**Statement.** Take a rotationally symmetric lens that is mirror symmetric about its stop and images at magnification $-1$. Its chief ray has no distortion. To fourth order in field and aperture together, its wavefront aberration has no term odd in field height, so primary coma vanishes too. Spherical aberration, astigmatism and field curvature are twice those of one half.

**Model and conventions.** In a model Wynne-Dyson lens the concave mirror is the stop, and light returns through the same refracting group. Unfolding turns the return pass into the second half. Field height $h$ (along $y$) and stop coordinates $x,y$ are scaled to 1 at their edges, and $r^2=x^2+y^2$. $W$ is the optical path through $(x,y)$ minus that through the stop centre, at Gaussian focus for each line. One half contributes

$$w=s\,r^4+k\,h\,y\,r^2+a\,h^2y^2+c\,h^2r^2+d\,h^3y .$$

The fit to the whole lens admits odd terms, so that the data can test them:

$$W=2(s\,r^4+a\,h^2y^2+c\,h^2r^2)+K\,h\,y\,r^2+D\,h^3y .$$

**Data.** These readings of $W$, in thousandths of a wavelength, are made up for the exercise and rounded to integers. The g-line is set at 436 nm and the h-line at 405 nm. Errors are independent, with an assumed standard deviation $u$ of 2 thousandths, rounding included.

| Reading | $(h;x,y)$ | g-line | h-line |
|---|---|---|---|
| $q_0$ | $(0;0,1)$ | 41 | 55 |
| $q_s$ | $(1;1,0)$ | −23 | −14 |
| $q_+$ | $(1;0,1)$ | 29 | 42 |
| $q_-$ | $(1;0,-1)$ | 27 | 44 |
| $p_+$ | $(1;0,1/2)$ | 1 | −1 |
| $p_-$ | $(1;0,-1/2)$ | −1 | 1 |

**Inferred parameters.** Here readings and $u$ are expressed in wavelengths, $o_1=\lambda(q_+-q_-)/2$ and $o_2=\lambda(p_+-p_-)/2$.

| Parameter | Standard error | g-line, nm | h-line, nm |
|---|---|---|---|
| $s=\lambda q_0/2$ | $\lambda u/2$ | 8.9 ± 0.4 | 11.1 ± 0.4 |
| $c=\lambda(q_s-q_0)/2$ | $\lambda u/\sqrt2$ | -14.0 ± 0.6 | -14.0 ± 0.6 |
| $a=\lambda[(q_++q_-)/2-q_s]/2$ | $\sqrt6\,\lambda u/4$ | 11.1 ± 0.5 | 11.5 ± 0.5 |
| $K=(4o_1-8o_2)/3$ | $2\sqrt{10}\,\lambda u/3$ | -0.6 ± 1.8 | 0.5 ± 1.7 |
| $D=(8o_2-o_1)/3$ | $\sqrt{130}\,\lambda u/6$ | 1.0 ± 1.7 | -0.9 ± 1.5 |

$K$ and $D$ are zero within one standard error at both lines, which is compatible with the symmetry. From g-line to h-line, $s$ rises by 2.2 ± 0.6 nm, more than three standard errors. The half-lens coefficients $k$ and $d$ cancel from $W$, so these data cannot determine them.

The readings $q_\pm$ and $p_\pm$ are compared with the even part of the fit, $2[s\,y^4+(a+c)\,y^2]$, plotted for both lines across the stop at $h=1$ and $x=0$. They stay close to these mirror-symmetric curves on both sides of the stop centre, without the odd terms $K$ and $D$. At the edge of the stop the curves reach 12.2 nm for the g-line and 17.4 nm for the h-line.

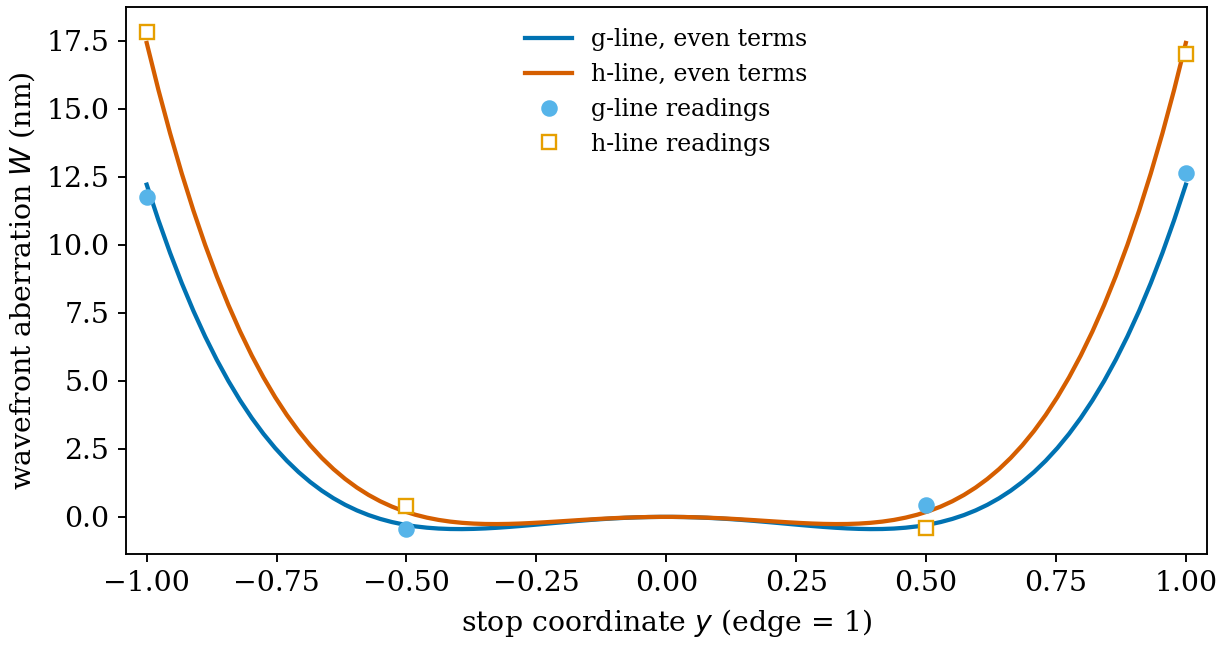

**Proof of the cancellation.** Let $V(\mathbf h,\mathbf p)$ be the optical path, assumed smooth, from object point $\mathbf h$ to mirror point $\mathbf p$. The path on to the image point $-\mathbf h$ runs through the same group, so the total is

$$\Phi(\mathbf h,\mathbf p)=V(\mathbf h,\mathbf p)+V(-\mathbf h,\mathbf p),$$

which is even in $\mathbf h$. Rotation by $\pi$ gives $\Phi(\mathbf h,\mathbf p)=\Phi(-\mathbf h,-\mathbf p)$, so $\Phi$ is also even in $\mathbf p$. Its gradient at $\mathbf p=0$ vanishes, and by Fermat's principle the chief ray reaches $-\mathbf h$: there is no distortion.

For other rays, Gaussian imaging leaves a transverse error $\varepsilon$ of third order. Follow the real ray to a reference sphere about $-\mathbf h$, then the radius to its centre. This path has a kink of order $\varepsilon$, so by Fermat's principle its length differs from $\Phi$ by order $\varepsilon^2$, which is sixth order. Hence $W=\Phi(\mathbf h,\mathbf p)-\Phi(\mathbf h,0)$ to fourth order. This is $w(h)+w(-h)$: the $k$ and $d$ terms cancel and the others double.

**Proof of the errors.** Inserting the six points into $W$ gives $\lambda q_0=2s$, $\lambda q_s=2(s+c)$, $\lambda q_\pm=2(s+c+a)\pm(K+D)$, $o_1=K+D$ and $o_2=K/8+D/2$. Solving these yields the table's formulas. They are linear, so the covariance of $(s,c,a)$ is

$$\frac{\lambda^2u^2}{4}\begin{pmatrix}1&-1&0\\-1&2&-1\\0&-1&3/2\end{pmatrix}.$$

Since $o_1$ and $o_2$ are independent with variance $\lambda^2u^2/2$, $K$ has variance $40\lambda^2u^2/9$ and $D$ has $65\lambda^2u^2/18$. The square roots of these variances are the standard errors. Readings at different lines are independent, so the variances of $s$ add in its difference.